# Two-mechanism self-diffusion in silicon: comments on the crossover and the slope

**Conventions.** Silicon atoms diffuse through self-interstitials (index $I$) and vacancies (index $V$), both at thermal equilibrium. The self-diffusion coefficient is

$$D_{SD}=x_I+x_V,\qquad x_j=A_j\,e^{-\beta Q_j},\qquad \beta=\frac{1}{kT},$$

with $A_j>0$ and $Q_j>0$ independent of temperature. The shares are $s_j=x_j/D_{SD}$, so that $s_I+s_V=1$. Further, $\Delta Q=Q_I-Q_V$ and $\Lambda=\ln(A_I/A_V)$. The local activation energy is defined by

$$Q_{app}=-\frac{d\ln D_{SD}}{d\beta}=kT^2\,\frac{d\ln D_{SD}}{dT}.$$

An Arrhenius plot here means $\ln D_{SD}$ against $\beta$, with $D_{SD}$ divided by a fixed unit.

## Comment 1: on the plus sign

**Problem.** A tracer atom is moved in encounters with interstitials and with vacancies. Mechanism $j$ supplies encounters at a mean rate $\nu_j$. Each encounter shifts the atom along $x$ by a random amount of mean zero and variance $\sigma_j^2$, independent of all other shifts and of the number of encounters. Show that the two contributions add, and find what $A_j$ and $Q_j$ contain.

**Solution.** The displacement after time $t$ is the sum of all shifts. Its square contains the squares of the single shifts and the products of different shifts. The products average to zero, because the shifts are independent and have mean zero. This holds for two interstitial encounters, for two vacancy encounters, and for one of each. What remains is the mean number of encounters times the variance per encounter:

$$\langle x^2\rangle=(\nu_I\sigma_I^2+\nu_V\sigma_V^2)\,t .$$

With $\langle x^2\rangle=2D_{SD}t$ this gives

$$D_{SD}=\tfrac12\nu_I\sigma_I^2+\tfrac12\nu_V\sigma_V^2 .$$

Successive jumps within one encounter may be correlated; that correlation is contained in $\sigma_j^2$.

Now let the encounter rate be $\nu_j=g_jc_jw_j$, where $g_j$ is a constant, $c_j$ the equilibrium defect fraction and $w_j$ the hop rate of the defect. For dilute defects with one formation enthalpy $H_j^f$, one formation entropy $S_j^f$ and one migration enthalpy $H_j^m$,

$$c_j=\theta_j\,e^{S_j^f/k}e^{-\beta H_j^f},\qquad w_j=w_{j0}\,e^{-\beta H_j^m},$$

where $\theta_j$ counts the defect sites and orientations per lattice atom. If $\sigma_j^2$, $w_{j0}$ and the enthalpies and entropies do not depend on temperature, comparison with $x_j$ yields

$$A_j=\tfrac12 g_j\sigma_j^2\theta_jw_{j0}\,e^{S_j^f/k},\qquad Q_j=H_j^f+H_j^m .$$

Equal shares therefore mean equal products $g_j\sigma_j^2c_jw_j$. They do not mean equal defect concentrations: at equal shares,

$$\frac{c_I}{c_V}=\frac{g_V\sigma_V^2w_V}{g_I\sigma_I^2w_I}.$$

## Comment 2: on the words "when this is positive"

**Problem.** Find every temperature $0<T<\infty$ at which the two shares are equal, for all signs of $\Delta Q$ and $\Lambda$.

**Solution.** Equal shares mean $x_I=x_V$. Both terms are positive, so the logarithm of their ratio may be taken:

$$\ln\frac{x_I}{x_V}=\Lambda-\frac{\Delta Q}{kT}=0 .$$

The cases are these.

- **$\Delta Q$ and $\Lambda$ have the same sign.** There is one solution,
$$T_x=\frac{\Delta Q}{k\Lambda}=\frac{Q_I-Q_V}{k\ln(A_I/A_V)} .$$
- **$\Delta Q$ and $\Lambda$ have opposite signs.** The quotient is negative and no crossover exists. The mechanism with the lower activation energy also has the larger prefactor, and it carries the larger share at every temperature.
- **$\Lambda=0$, $\Delta Q\neq0$.** The ratio $x_I/x_V$ tends to 1 as $T\to\infty$ but does not reach it at a finite temperature.
- **$\Delta Q=0$, $\Lambda\neq0$.** The ratio is the constant $A_I/A_V\neq1$, and there is no crossover.
- **$\Delta Q=\Lambda=0$.** The shares are equal at every temperature.

A crossover at one definite temperature thus requires that the mechanism with the higher activation energy also has the larger prefactor.

## Comment 3: on the word "above"

**Problem.** Let $T_x$ exist. Write the interstitial share in terms of $T$, $T_x$ and $\Delta Q$, decide which mechanism leads above $T_x$, and find the temperature at which the interstitial share has a prescribed value $s$.

**Solution.** Insert $\Lambda=\Delta Q/(kT_x)$ into the logarithm of the ratio:

$$\frac{x_I}{x_V}=\exp\!\left[\frac{\Delta Q}{k}\left(\frac1{T_x}-\frac1T\right)\right].$$

Since $s_I=1/(1+x_V/x_I)$,

$$s_I=\frac{1}{1+\exp\!\left[-\dfrac{\Delta Q}{k}\left(\dfrac1{T_x}-\dfrac1T\right)\right]} .$$

For $T>T_x$ the round bracket is positive. If $\Delta Q>0$, interstitials lead above $T_x$; if $\Delta Q<0$, vacancies do. In both cases the mechanism with the higher activation energy leads on the hot side.

Solving for the temperature gives

$$\frac1T=\frac1{T_x}-\frac{k}{\Delta Q}\ln\frac{s}{1-s} .$$

The right-hand side must be positive. For $\Delta Q>0$ this requires $s<A_I/(A_I+A_V)$, which is the limit of $s_I$ for $T\to\infty$. The prefactors therefore set a ceiling on the share that heating can produce.

## Comment 4: on the share-weighted mean

**Problem.** Derive $Q_{app}$. Explain why no derivative of the shares enters, although the shares depend on temperature.

**Solution.** Differentiate the sum before dividing by it. Each term obeys $dx_j/d\beta=-Q_jx_j$, hence

$$Q_{app}=-\frac{1}{D_{SD}}\frac{dD_{SD}}{d\beta}=\frac{Q_Ix_I+Q_Vx_V}{x_I+x_V}=s_IQ_I+s_VQ_V .$$

The shares appear through the division by $D_{SD}$, after the derivative has been taken. Their own variation enters at the next derivative, in Comment 5.

Two consequences follow for $\Delta Q\neq0$. First, $Q_{app}=Q_V+s_I\Delta Q$ equals the plain average $(Q_I+Q_V)/2$ at $T_x$ and at no other temperature. Second, the relation can be inverted:

$$s_I=\frac{Q_{app}-Q_V}{Q_I-Q_V},$$

so a local slope gives the share once both activation energies are known.

## Comment 5: on the bend of the Arrhenius plot

**Problem.** Find how $Q_{app}$ changes with temperature for $\Delta Q\neq0$. Then relate it to the activation energy $Q_{12}$ calculated from two temperatures $T_1<T_2$.

**Solution.** From $s_I=x_I/D_{SD}$,

$$\frac{ds_I}{d\beta}=s_I(-Q_I+Q_{app})=-s_Is_V\,\Delta Q ,$$

because $Q_I-Q_{app}=s_V\Delta Q$. With $Q_{app}=Q_V+s_I\Delta Q$,

$$\frac{dQ_{app}}{d\beta}=-s_Is_V(\Delta Q)^2,\qquad \frac{dQ_{app}}{dT}=\frac{s_Is_V(\Delta Q)^2}{kT^2}>0 .$$

The second derivative of $\ln D_{SD}$ with respect to $\beta$ is $+s_Is_V(\Delta Q)^2$. The Arrhenius plot is therefore convex, whichever mechanism has the higher activation energy. As a function of $\beta$ the bend is strongest at $s_I=s_V=1/2$, provided a crossover exists.

The two-temperature value is

$$Q_{12}=\frac{\ln[D_{SD}(T_2)/D_{SD}(T_1)]}{\beta_1-\beta_2}=\frac{1}{\beta_1-\beta_2}\int_{\beta_2}^{\beta_1}Q_{app}\,d\beta .$$

It is the average of the local activation energy over $\beta$. Since $Q_{app}$ rises strictly with temperature,

$$Q_{app}(T_1)<Q_{12}<Q_{app}(T_2).$$

## Comment 6: on the intercept of the tangent

**Problem.** The tangent to the Arrhenius plot at $\beta$ defines an apparent prefactor $A_{app}=D_{SD}\,e^{\beta Q_{app}}$. Express it through the shares, and find the error made when the tangent is extended to another inverse temperature $\beta'$.

**Solution.** By definition of the shares, $\ln D_{SD}=\ln A_j-\beta Q_j-\ln s_j$ for either $j$. Multiply by $s_j$, add the two equations and use $s_I+s_V=1$:

$$\ln D_{SD}=-\beta Q_{app}+s_I\ln\frac{A_I}{s_I}+s_V\ln\frac{A_V}{s_V} .$$

Hence

$$A_{app}=\left(\frac{A_I}{s_I}\right)^{s_I}\left(\frac{A_V}{s_V}\right)^{s_V},\qquad A_{app}(T_x)=2\sqrt{A_IA_V} .$$

The prefactor and the activation energy of the tangent move together. Differentiating $\ln A_{app}=\ln D_{SD}+\beta Q_{app}$ gives

$$\frac{d\ln A_{app}}{d\beta}=\beta\,\frac{dQ_{app}}{d\beta},$$

so for $\Delta Q\neq0$ both rise with temperature.

Let $\delta=\beta'-\beta$ and let $D_{tan}=A_{app}e^{-\beta'Q_{app}}$ be the value on the extended tangent. Dividing the two-term sum at $\beta'$ by $D_{tan}$ gives

$$\rho=\frac{D_{SD}(\beta')}{D_{tan}}=s_I\,e^{-s_V\Delta Q\,\delta}+s_V\,e^{\,s_I\Delta Q\,\delta},$$

with the shares taken at $\beta$. Because $e^y>1+y$ for $y\neq0$, and because the linear terms cancel, $\rho>1$ whenever $\Delta Q\,\delta\neq0$. The extended tangent gives too small a diffusion coefficient on both sides.

## Comment 7: on silicon at 1200 °C

**Problem.** Take a model silicon crystal with assumed activation energies $Q_I$ = 4.8 eV and $Q_V$ = 4.0 eV and assumed prefactors $A_I$ = 1000 cm²/s and $A_V$ = 1 cm²/s. Find the crossover temperature. For a drive-in at 1200 °C, find the shares, the self-diffusion coefficient, the local activation energy and the apparent prefactor. Then test the extension of the tangent to 900 °C.

**Solution.** All results below belong to this model and rest on its four assumed parameters.

*Crossover.* Here $\Delta Q$ = 0.800 eV and $\Lambda$ = 6.908 are both positive, so a crossover exists:

$T_x=\Delta Q/(k\Lambda)$ = 1343.9 K, or 1070.8 °C.

The drive-in temperature is $T$ = 1473.15 K, which lies above $T_x$. Since $\Delta Q>0$, interstitials carry the larger share.

*Shares.* The ratio from Comment 3 is $x_I/x_V$ = 1.83. Thus $s_I$ = 0.647 and $s_V$ = 0.353. An interstitial share of 3/4 would need 1598.1 K, a higher temperature than that of the drive-in.

*Diffusion coefficient.* With $kT$ = 0.1269 eV, the two terms are

- $x_I$ = 3.79 × 10⁻¹⁴ cm²/s,
- $x_V$ = 2.07 × 10⁻¹⁴ cm²/s,

and their sum is $D_{SD}$ = 5.86 × 10⁻¹⁴ cm²/s.

*Local activation energy.* The share-weighted mean is

$Q_{app}=s_IQ_I+s_VQ_V$ = 4.518 eV.

It lies above the plain average of 4.40 eV, which belongs to $T_x$. It increases at a rate of 0.782 meV/K. The logarithmic derivative $d\ln D_{SD}/dT=Q_{app}/(kT^2)$ equals 2.42 % per kelvin, which is the local sensitivity of $D_{SD}$ to a furnace temperature error.

Compared with the plain average $(Q_I+Q_V)/2$, the local activation energy $Q_{app}$ is smaller below $T_x$ and larger above it. The figure shows $Q_{app}$ against temperature, with the activation energies and prefactors of the model held fixed. The curve rises throughout and crosses the average only at $T_x$, here 1070.8 °C.

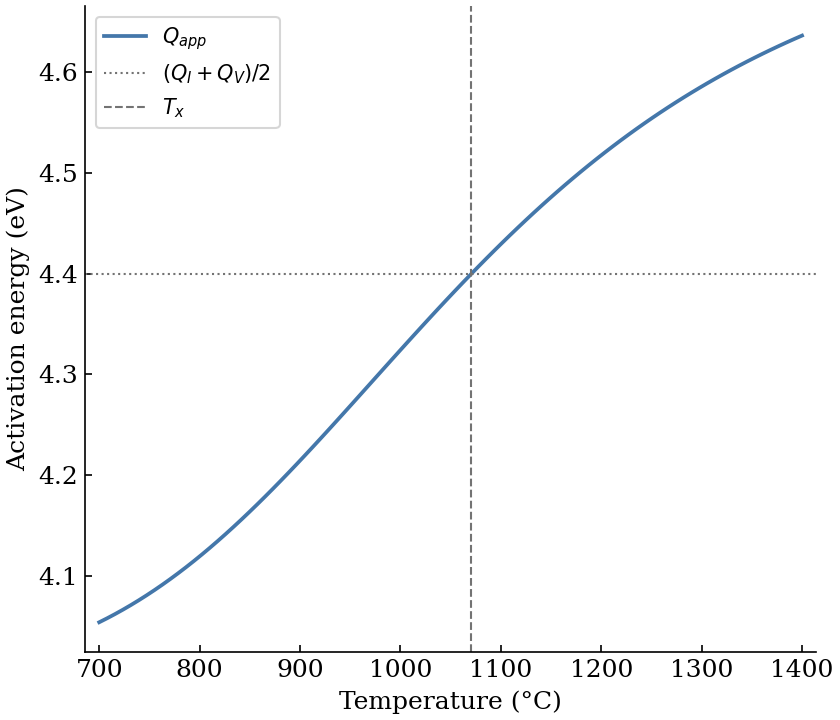

*Apparent prefactor.* The tangent has $A_{app}$ = 167 cm²/s. At $T_x$ it would have $2\sqrt{A_IA_V}$ = 63.2 cm²/s. Neither number is a prefactor of one of the two mechanisms.

*Extension to 900 °C.* This temperature lies below $T_x$, so the leading mechanism changes on the way. The tangent gives 6.54 × 10⁻¹⁸ cm²/s, while the two-term sum gives 8.95 × 10⁻¹⁸ cm²/s. The ratio is $\rho$ = 1.37, larger than 1 as Comment 6 requires.

The activation energy calculated from the two temperatures is $Q_{12}$ = 4.362 eV. It lies between the local values of 4.214 eV at 900 °C and 4.518 eV at 1200 °C, in accordance with Comment 5. For the drive-in at 1200 °C, the local value $Q_{app}$ is the one that describes the response of $D_{SD}$ to a small change of temperature.